# Desorption energy from heating-rate variation

**Student:** I have five desorption runs on a model thiol inhibitor that leaves Au(111) intact. Each run starts from the same coverage and is heated linearly at a rate $\beta$. I read off the temperature $T_p$ at which the signal of the intact molecule is largest. The readings are made for this exercise and rounded to one decimal.

| Run | $\beta$ (K/s) | $T_p$ (K) |
|---|---|---|
| 1 | 0.1 | 436.9 |
| 2 | 0.3 | 448.3 |
| 3 | 1 | 462.6 |
| 4 | 3 | 476.8 |
| 5 | 10 | 491.9 |

Each $T_p$ has a standard uncertainty of 0.4 K, and each $\beta$ has a relative standard uncertainty of 1 percent. All these errors are independent. I want the desorption energy $E$ and the prefactor $\nu$. What do I have to believe before I can get them?

**Lecturer:** Four premises. Desorption is first order in the coverage $\theta$. The parameters $E$ and $\nu$ are constants, independent of coverage and temperature. Nothing readsorbs. The signal is proportional to the instantaneous desorption rate. With $E$ per mole and $R$ the gas constant, the rate is

$$r=-\frac{d\theta}{dt}=\nu\,\theta\,e^{-E/(RT)},\qquad T=T_0+\beta t .$$

**Student:** The signal also depends on $\theta$, which I don't know at the peak. Doesn't that spoil the analysis?

**Lecturer:** Take the logarithm of the rate and differentiate it with respect to temperature. Since $dT=\beta\,dt$, the rate law gives $d\ln\theta/dT=-(\nu/\beta)e^{-E/(RT)}$, so

$$\frac{d\ln r}{dT}=\frac{E}{RT^2}-\frac{\nu}{\beta}\,e^{-E/(RT)} .$$

The coverage has dropped out. The first term falls with temperature and the second rises. If the run starts where the first term is larger, the derivative changes sign once, from positive to negative. That point is the maximum:

$$\frac{\beta E}{RT_p^2}=\nu\,e^{-E/(RT_p)} .$$

**Student:** Then why did I bother to fix the initial coverage?

**Lecturer:** Under these premises $T_p$ doesn't depend on it. That gives you a test of the premises: repeat a run at the same $\beta$ from another initial coverage. A shift of the peak beyond the reading error would contradict at least one of them.

## One peak or five?

**Student:** One equation, two unknowns. Suppose I assume $\nu=$ 10¹³ s⁻¹ and use run 3 alone. Why do I need the other four runs?

**Lecturer:** Work out what the assumption costs. Write $X=E/(RT_p)$. The peak condition becomes $\beta X/T_p=\nu e^{-X}$, or

$$X+\ln X=\ln\frac{\nu T_p}{\beta}.$$

For run 3 and your assumed prefactor, the root is $X=$ 32.59, which means $E=$ 125.3 kJ/mol. Now make the assumed prefactor ten times larger. The same peak gives an energy higher by 8.60 kJ/mol. The peak temperature hasn't changed; the assumption alone moved the answer.

**Student:** And varying $\beta$ removes the assumption?

**Lecturer:** Yes. Divide the peak condition by $E/R$ and take logarithms:

$$\ln\frac{\beta}{T_p^2}=-\frac{E}{R}\,\frac{1}{T_p}+\ln\frac{\nu R}{E}.$$

Call the left side $y$ and let $x=1/T_p$. This is a straight line with slope $m=-E/R$ and intercept $b=\ln(\nu R/E)$. The slope gives $E$ without $\nu$, and then the intercept gives $\nu$.

**Student:** You've taken the logarithm of something with units.

**Lecturer:** So we fix the convention: $\beta$ is expressed in K/s and $T_p$ in K, and the logarithm acts on the numerical value of $\beta/T_p^2$. Then $\nu=(E/R)e^b$ is in s⁻¹ when $E/R$ is in K. Your readings become:

| Run | $10^3\,\mathrm{K}/T_p$ | $y$ |
|---|---|---|
| 1 | 2.2889 | -14.462 |
| 2 | 2.2306 | -13.415 |
| 3 | 2.1617 | -12.274 |
| 4 | 2.0973 | -11.236 |
| 5 | 2.0329 | -10.094 |

We use unweighted least squares. With $n=5$ runs, bars for means over the runs, and

$$S=\sum_i(x_i-\bar x)^2,\qquad w_i=\frac{x_i-\bar x}{S},$$

the slope and intercept are

$$m=\sum_i w_i y_i,\qquad b=\bar y-m\bar x .$$

The results are $m=$ −16913 K and $b=$ 24.28. Hence

- $E=-Rm=$ 140.6 kJ/mol,
- $\nu=(E/R)e^b=$ 5.9 × 10¹⁴ s⁻¹.

## What if the ordinate is $\ln\beta$?

**Student:** The factor $T_p^2$ varies slowly compared with the exponential. Can't I drop it and plot $\ln\beta$ against $1/T_p$?

**Lecturer:** You can, provided you read the slope correctly. Add $2\ln T_p$ to both sides of the linear relation and differentiate. Since $2\ln T_p=-2\ln x$, its derivative with respect to $x$ is $-2/x=-2T_p$. Therefore

$$\frac{d\ln\beta}{d(1/T_p)}=-\frac{E}{R}-2T_p=-\frac{E+2RT_p}{R}.$$

If you multiply that slope by $-R$ and call the result $E$, you have added $2RT_p$ to the energy.

**Student:** How much is that for my five runs?

**Lecturer:** A fit of $\ln\beta$ gives 148.3 kJ/mol. That is 7.70 kJ/mol above the value from $\ln(\beta/T_p^2)$. Set this excess equal to $2RT^*$ and you find $T^*=$ 463.2 K, which lies between your lowest and highest peak temperatures. The excess is a known term, so it should be removed rather than counted as scatter.

## Carrying the errors through

**Student:** My temperature error enters both axes. An ordinary regression formula puts errors on $y$ alone. Why should I trust an error bar from this line?

**Lecturer:** We won't use that formula. We'll propagate the reading errors themselves. The least-squares slope satisfies

$$\sum_i(x_i-\bar x)(y_i-mx_i)=0 .$$

Start from error-free readings, which lie on the line, so that $y_i-mx_i=b$ for each run. Change the readings slightly. To first order,

$$b\sum_i(\delta x_i-\delta\bar x)+\sum_i(x_i-\bar x)(\delta y_i-m\,\delta x_i)-S\,\delta m=0 .$$

The first sum is zero because deviations from a mean add to zero. What remains is

$$\delta m=\sum_i w_i e_i,\qquad e_i=\delta y_i-m\,\delta x_i .$$

Now insert $\delta y_i=\delta\beta_i/\beta_i-2\,\delta T_i/T_i$, $\delta x_i=-\delta T_i/T_i^2$ and $m=-E/R$, where $T_i$ is the peak temperature of run $i$:

$$e_i=\frac{\delta\beta_i}{\beta_i}-c_i\,\delta T_i,\qquad c_i=\frac{E+2RT_i}{RT_i^2}.$$

Both appearances of the temperature are in $c_i$, with their correct relative sign.

**Student:** There's that $E+2RT$ again.

**Lecturer:** It has the same origin: $c_i$ is $d\ln\beta/dT_p$ along the peak relation. It converts a temperature error into the heating-rate error that would displace the point equally far from the line.

For independent errors, $e_i$ has variance

$$\sigma_i^2=\left(\frac{\sigma_\beta}{\beta}\right)^2+c_i^2\sigma_T^2,$$

and since $\delta E=-R\,\delta m$,

$$\sigma_E=R\sqrt{\sum_i w_i^2\sigma_i^2}.$$

We evaluate $c_i$ and $w_i$ with the readings and the fitted $E$. The result is $\sigma_E=$ 1.4 kJ/mol.

**Student:** Which reading should I repeat first?

**Lecturer:** Look at the response to each temperature, $\partial E/\partial T_i=Rw_ic_i$. Raising the reading of run 1 by 1 K raises $E$ by 2.35 kJ/mol. Raising that of run 5 by 1 K lowers $E$ by 1.91 kJ/mol. Run 3 has a response of magnitude 0.0099 kJ/mol for the same change, because its $x_i$ lies close to the mean. Repeat run 1 first: its response is the largest of the five in magnitude.

**Student:** Suppose the thermocouple reads high by the same amount in every run. Does that cancel in a slope?

**Lecturer:** Add the five responses:

$$\frac{\delta E}{\delta T_{\rm common}}=R\sum_i w_ic_i .$$

The weights $w_i$ sum to zero, but the $c_i$ differ from run to run, so the cancellation is incomplete. A common offset of +1 K changes $E$ by +0.62 kJ/mol. A common fractional error in $\beta$ is different. It gives the same $e_i$ in each run, and $\sum_iw_i=0$ removes it from $E$ to first order.

**Student:** Do the points agree with the error I claimed?

**Lecturer:** Turn each residual from the line into a temperature by dividing it by $c_i$. The largest magnitude is 0.49 K, less than two standard uncertainties of a temperature reading. The single-peak estimate fares differently. With your assumed prefactor it differs from the fitted $E$ by more than two of the fit's standard uncertainties.

The inverse peak temperature $1/T_p$ is the horizontal axis of a plot of $y$ that shows your five readings and two lines, each with constant $E$ and $\nu$. One is the fit, with $E=$ 140.6 kJ/mol and $\nu=$ 5.9 × 10¹⁴ s⁻¹; the other is the single-peak estimate from run 3, with $E=$ 125.3 kJ/mol and $\nu=$ 10¹³ s⁻¹. The fit follows all five points, whereas the less steep single-peak line passes above run 1 and below run 5.

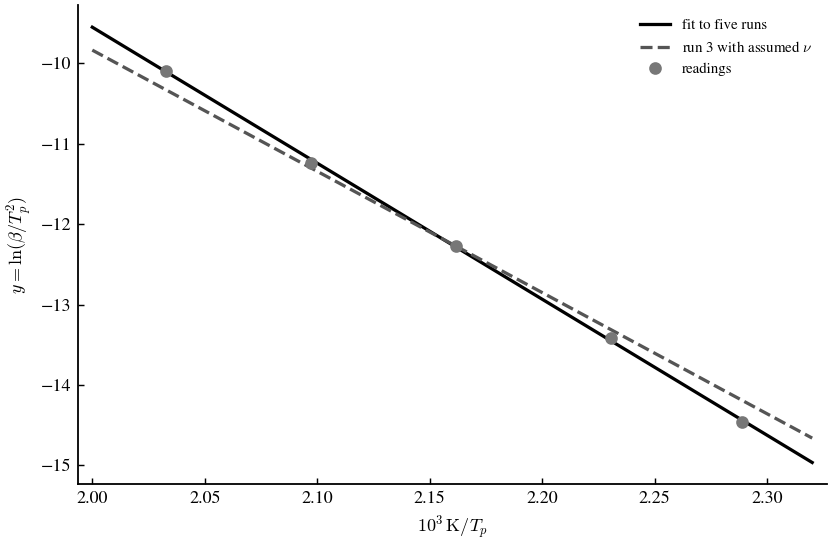

## The prefactor and what it is good for

**Student:** The intercept is far from the data, at $1/T_p=0$. Is the prefactor worth quoting?

**Lecturer:** Quote it with its error. From $b=\bar y-m\bar x$ we get $\delta b=\bar e-\bar x\,\delta m$. From $\ln\nu=\ln(E/R)+b$ we get $\delta\ln\nu=\delta E/E+\delta b$. Combining them,

$$\delta\ln\nu=\sum_i p_i e_i,\qquad p_i=\frac1n-\left(\bar x+\frac RE\right)w_i .$$

Hence $\sigma_{\ln\nu}=\sqrt{\sum_ip_i^2\sigma_i^2}=$ 0.38. One standard uncertainty multiplies or divides $\nu$ by 1.46.

**Student:** Then a rate computed from $\nu$ must carry at least that uncertainty. I want to hold this inhibitor at 400 K during a deposition step. Is the fit any use there?

**Lecturer:** The errors of $\nu$ and $E$ come from the same readings, so you can't combine them as if they were independent. The rate constant is $k=\nu e^{-E/(RT)}$, and its logarithm changes by $\delta\ln\nu-\delta E/(RT)$. Since $\delta E=-R\sum_iw_ie_i$,

$$\delta\ln k=\sum_i u_i e_i,\qquad u_i=\frac1n-\left(\bar x-\frac1T+\frac RE\right)w_i .$$

The term $-1/T$ opposes $\bar x$. With the hold temperature taken as error-free, $\sigma_{\ln k}=\sqrt{\sum_iu_i^2\sigma_i^2}=$ 0.052, which is smaller than $\sigma_{\ln\nu}$.

At constant temperature $\theta=\theta_0e^{-kt}$, so a fraction $f$ is lost after

$$t_f=-\frac{\ln(1-f)}{k}.$$

For a loss of 1 percent this is 39 s, with a relative standard uncertainty of 5.2 percent. The estimate carries the four premises of the model to the hold temperature.

**Student:** I'd still like to see whether the inference recovered the right parameters.

**Lecturer:** Here they are. The readings were made with $E=$ 140 kJ/mol and $\nu=$ 5 × 10¹⁴ s⁻¹. The peak temperatures were computed from the peak condition, altered by chosen errors and rounded. The largest resulting deviation is 0.45 K. The fitted $E$ and $\ln\nu$ each lie within one standard uncertainty of the values used to make the data:

- $E=$ 140.6 ± 1.4 kJ/mol,
- $\ln(\nu\,\mathrm{s})=$ 34.01 ± 0.38.